\section*{Premises and conventions}

The model describes an n-channel fin with gate length $L$ and gated width $W$, the width being measured along the gated perimeter.

\begin{itemize}
\item The source end of the channel is at $x=0$ with channel voltage $V=0$. The drain end is at $x=L$ with $V=V_d>0$.
\item $V_{ov}$ is the gate voltage above threshold, measured against the source. The threshold is the same along the channel.
\item The gate capacitance per area is $C$, and the body factor is one. The mobile charge per gated area has magnitude $C(V_{ov}-V)$.
\item Current is carried by drift alone. Series resistance is zero.
\item $E=dV/dx$ is the magnitude of the field along the channel. The current $I$ is counted positive from drain to source.
\end{itemize}

The electron speed follows
\begin{equation}
v=\frac{\mu E}{1+E/E_c},\qquad v_{sat}=\mu E_c .
\end{equation}
Its reciprocal is a sum of two terms,
\begin{equation}
\frac1v=\frac{1}{\mu E}+\frac{1}{v_{sat}} ,
\end{equation}
so $v<v_{sat}$ at every finite field.

\section*{The question}

A model fin has $L=$ 1000 nm, $W=$ 90 nm and $V_{ov}=$ 0.5 V. Its assumed mobility is 200 cm$^2$/(V\,s), and its assumed saturation speed is 10⁷ cm/s. The gate dielectric has an assumed relative permittivity of 4 and an assumed thickness of 2 nm, and $C$ is taken as that of a parallel-plate capacitor. The drain voltage is at least $2V_{ov}$, with $V_{ov}$ at its starting value.

One quantity is changed at a time, starting from this fin:

\begin{enumerate}
\item[(a)] $L$ is cut to one quarter.
\item[(b)] $V_{ov}$ is doubled.
\item[(c)] $\mu$ is multiplied by 1.2 at fixed $v_{sat}$.
\item[(d)] $v_{sat}$ is multiplied by 1.2 at fixed $\mu$.
\item[(e)] $L$ is doubled.
\end{enumerate}

In which direction, and by what factor, does the saturation current move? Does the saturation voltage move the same way? Does the fin come closer to the square law?

\section*{Current below saturation}

Current continuity gives, at each $x$,
\begin{equation}
I=WC(V_{ov}-V)\,\frac{\mu\,dV/dx}{1+(1/E_c)\,dV/dx}.
\end{equation}
Multiply by the denominator and integrate from source to drain. With $I$ constant along the channel,
\begin{equation}
I\left(L+\frac{V_d}{E_c}\right)=WC\mu\left(V_{ov}V_d-\frac{V_d^2}{2}\right).
\end{equation}
Division by $\mu$ separates the two limits on speed:
\begin{equation}
I=\frac{WC\left(V_{ov}V_d-V_d^2/2\right)}{L/\mu+V_d/v_{sat}} .
\label{eq:I}
\end{equation}
The first term of the denominator belongs to mobility, the second to saturation.

\section*{Saturation point}

Write $V_L=E_cL=v_{sat}L/\mu$. Differentiating (\ref{eq:I}) gives
\begin{equation}
\frac{dI}{dV_d}=\frac{WCv_{sat}(V_{ov}-V_d)-I}{V_L+V_d}.
\label{eq:slope}
\end{equation}
At the maximum the numerator is zero. Inserting (\ref{eq:I}) yields
\begin{equation}
\frac{V_d^2}{2}+V_LV_d-V_LV_{ov}=0 .
\end{equation}
The left side rises with $V_d$ for $V_d>0$, so there is one positive root:
\begin{equation}
V_{dsat}=V_L(s-1),\qquad s=\sqrt{1+\frac{2V_{ov}}{V_L}} .
\label{eq:vdsat}
\end{equation}
The zero numerator in (\ref{eq:slope}) also gives the current:
\begin{equation}
I_{dsat}=WCv_{sat}(V_{ov}-V_{dsat}).
\label{eq:idsat}
\end{equation}

Beyond the maximum the slope is negative. Then (\ref{eq:slope}) says that $I>WCv_{sat}(V_{ov}-V_d)$, so for $V_d<V_{ov}$ the charge at the drain end would have to move faster than $v_{sat}$. The speed law forbids this. The solution along the whole channel therefore ends at $V_{dsat}$, and the model holds the current at $I_{dsat}$ for larger drain voltages.

Since $V_{ov}=V_L(s^2-1)/2$, the two results can be rewritten as
\begin{equation}
\frac{V_{dsat}}{V_{ov}}=\frac{2}{s+1},\qquad
I_{dsat}=\frac{WC\mu}{2L}\,V_{dsat}^2 .
\label{eq:compact}
\end{equation}
The square law is $I_{sq}=WC\mu V_{ov}^2/(2L)$. The ratio to it is
\begin{equation}
r=\frac{I_{dsat}}{I_{sq}}=\frac{4}{(s+1)^2}
=1-\frac{V_{ov}}{V_L}+\dots
\label{eq:r}
\end{equation}
for small $V_{ov}/V_L$. Thus $r\to1$ as $L\to\infty$ at fixed $V_{ov}$ and $E_c$. Because $s>1$, $V_{dsat}<V_{ov}$. The stated drain voltage therefore keeps the fin saturated in all five cases.

\section*{First answer: reasoning}

\textbf{Signs of the current change.} Hold $V_d$ fixed in (\ref{eq:I}), with $0<V_d<V_{ov}$.

\begin{itemize}
\item A smaller $L$ or a larger $\mu$ reduces the first term of the denominator, so $I$ rises.
\item A larger $v_{sat}$ reduces the second term, so $I$ rises.
\item A larger $V_{ov}$ increases the numerator, so $I$ rises.
\end{itemize}

If the curve rises at each such $V_d$, its maximum rises too. Changes (a) to (d) raise $I_{dsat}$, and change (e) lowers it.

\textbf{Sizes.} At the maximum $\partial I/\partial V_d=0$. A small shift of $V_{dsat}$ then leaves $I$ unchanged to first order, and the response of $I_{dsat}$ to a parameter equals the response of (\ref{eq:I}) at fixed $V_d$. The mobility term has the share
\begin{equation}
\frac{L/\mu}{L/\mu+V_{dsat}/v_{sat}}=\frac{V_L}{V_L+V_{dsat}}=\frac1s
\end{equation}
of the denominator, and the saturation term has the share $1-1/s$. These shares are the local exponents:
\begin{equation}
\frac{\partial\ln I_{dsat}}{\partial\ln L}=-\frac1s,\quad
\frac{\partial\ln I_{dsat}}{\partial\ln\mu}=\frac1s,\quad
\frac{\partial\ln I_{dsat}}{\partial\ln v_{sat}}=1-\frac1s .
\label{eq:exp}
\end{equation}
Here $\mu$ changes at fixed $v_{sat}$, and $v_{sat}$ at fixed $\mu$. For the overdrive, the numerator of (\ref{eq:I}) gives
\begin{equation}
\frac{\partial\ln I_{dsat}}{\partial\ln V_{ov}}
=\frac{V_{ov}}{V_{ov}-V_{dsat}/2}=1+\frac1s .
\label{eq:expv}
\end{equation}

For the starting fin $V_L=$ 5 V, $s=$ 1.095 and $1/s=$ 0.913. The mobility term thus holds most of the denominator. Length and mobility act strongly, while the saturation speed acts weakly. The overdrive exponent is 1.91, below the square-law value 2.

\textbf{Which way a finite change departs from the estimate.} If a parameter is multiplied by $k$ and its starting exponent is $p$, the estimate is $k^p$.

\begin{itemize}
\item Raising $V_{ov}$ or $\mu$ raises $s$, so the exponents $1+1/s$ and $1/s$ fall.
\item Raising $v_{sat}$ lowers $s$, so the exponent $1-1/s$ falls.
\item Raising $L$ lowers $s$, so the exponent $-1/s$ falls.
\end{itemize}

In each case $\ln I_{dsat}$ is a concave function of the logarithm of the parameter. A concave curve lies below its tangent, so $k^p$ is an upper bound on the current factor, for $k>1$ and for $k<1$.

\textbf{Saturation voltage.} By (\ref{eq:compact}), $V_{dsat}=2V_{ov}/(s+1)$. At fixed $V_{ov}$ it moves opposite to $s$. It falls in (a) and (c), and rises in (d) and (e). In (b), $V_{dsat}^2$ is proportional to $I_{dsat}$, so the voltage rises with the current.

\textbf{Distance from the square law.} By (\ref{eq:r}), $r$ falls when $s$ rises. The fin moves away from the square law in (a), (b) and (c), and towards it in (d) and (e).

\section*{Second answer: calculation}

The starting fin has $V_{dsat}=$ 0.477 V, $I_{dsat}=$ 3.63 $\mu$A and $r=$ 0.911. For each change, (\ref{eq:vdsat}) and (\ref{eq:idsat}) are evaluated with the new parameter. The bound is $k^p$ with the starting exponent.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $p$ & Bound & Current factor & $V_{dsat}$ (V) & $r$ \\
\hline
Start & -- & -- & 1 & 0.477 & 0.911 \\
(a) $L/4$ & −0.913 & 3.54 & 3.20 & 0.427 & 0.729 \\
(b) $2V_{ov}$ & 1.91 & 3.77 & 3.68 & 0.916 & 0.839 \\
(c) $\mu$ raised & 0.913 & 1.181 & 1.180 & 0.473 & 0.895 \\
(d) $v_{sat}$ raised & 0.0871 & 1.016 & 1.015 & 0.481 & 0.924 \\
(e) $2L$ & −0.913 & 0.531 & 0.523 & 0.488 & 0.953 \\
\hline
\end{tabular}
\end{center}

\textbf{(a) Shorter fin.} At 250 nm the current is 11.6 $\mu$A. The square law would multiply it by 4. The factor found is 3.20, because $r$ falls while $1/L$ grows. The saturation voltage falls although the current rises: $I_{dsat}$ contains $V_{dsat}^2/L$, and the change in $1/L$ outweighs the change in $V_{dsat}^2$.

\textbf{(b) Larger overdrive.} The current factor is 3.68, again below the square-law factor 4. It exceeds the factor in (a). The ratio $V_{ov}/V_L$ grows twofold here and fourfold in (a), so $r$ falls less.

\textbf{(c) Higher mobility.} The current rises by 18.0 percent for a mobility rise of 20 percent. At fixed $v_{sat}$, $L$ and $\mu$ enter (\ref{eq:vdsat}) and (\ref{eq:idsat}) through $L/\mu$ alone. A fourfold mobility would therefore give the same current and saturation voltage as the quarter length in (a).

\textbf{(d) Higher saturation speed.} The current rises by 1.48 percent. The prefactor $v_{sat}$ in (\ref{eq:idsat}) grows by 20 percent, but $V_{dsat}$ moves towards $V_{ov}$ and the difference $V_{ov}-V_{dsat}$ shrinks. The two effects nearly cancel in this fin.

\textbf{(e) Longer fin.} The current drops to 1.90 $\mu$A. It stays above half its starting value because $r$ rises from 0.911 to 0.953. Coming closer to the square law thus goes with a smaller current when length is the parameter changed.

How strongly does the saturation current respond when a single parameter of the starting fin is multiplied by $k$? The current factor is plotted for each of the four parameters in turn, with the others held at $L=$ 1000 nm, $V_{ov}=$ 0.5 V, $\mu=$ 200 cm$^2$/(V\,s) and $v_{sat}=$ 10⁷ cm/s. The overdrive curve is the steepest, the curves for $L$ and $\mu$ mirror each other about $k=1$, and the curve for $v_{sat}$ stays closest to 1.

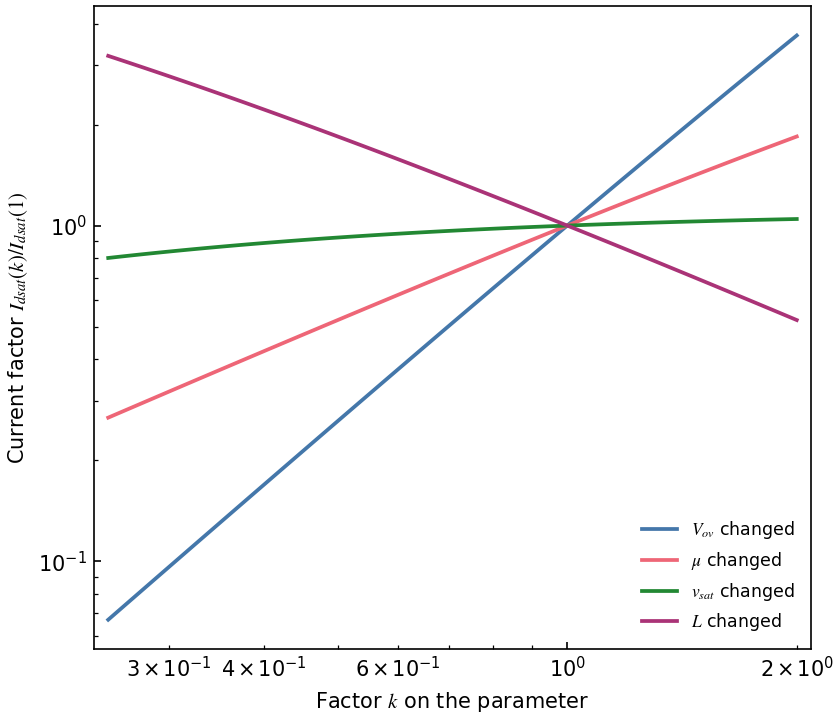

\section*{A change of condition in case (c)}

Let $\mu$ again be multiplied by 1.2, now at fixed $E_c$. Then $v_{sat}=\mu E_c$ grows by the same factor. $V_L$, $s$ and $V_{dsat}$ do not change, and (\ref{eq:idsat}) gives a current factor of 1.20.

The exponents confirm it. With both $\mu$ and $v_{sat}$ moving, the two shares add:
\begin{equation}
\frac1s+\left(1-\frac1s\right)=1 .
\end{equation}
The current is then proportional to mobility at any length, and $r$ keeps its starting value. A prediction for a mobility change must therefore state whether $v_{sat}$ or $E_c$ is held fixed.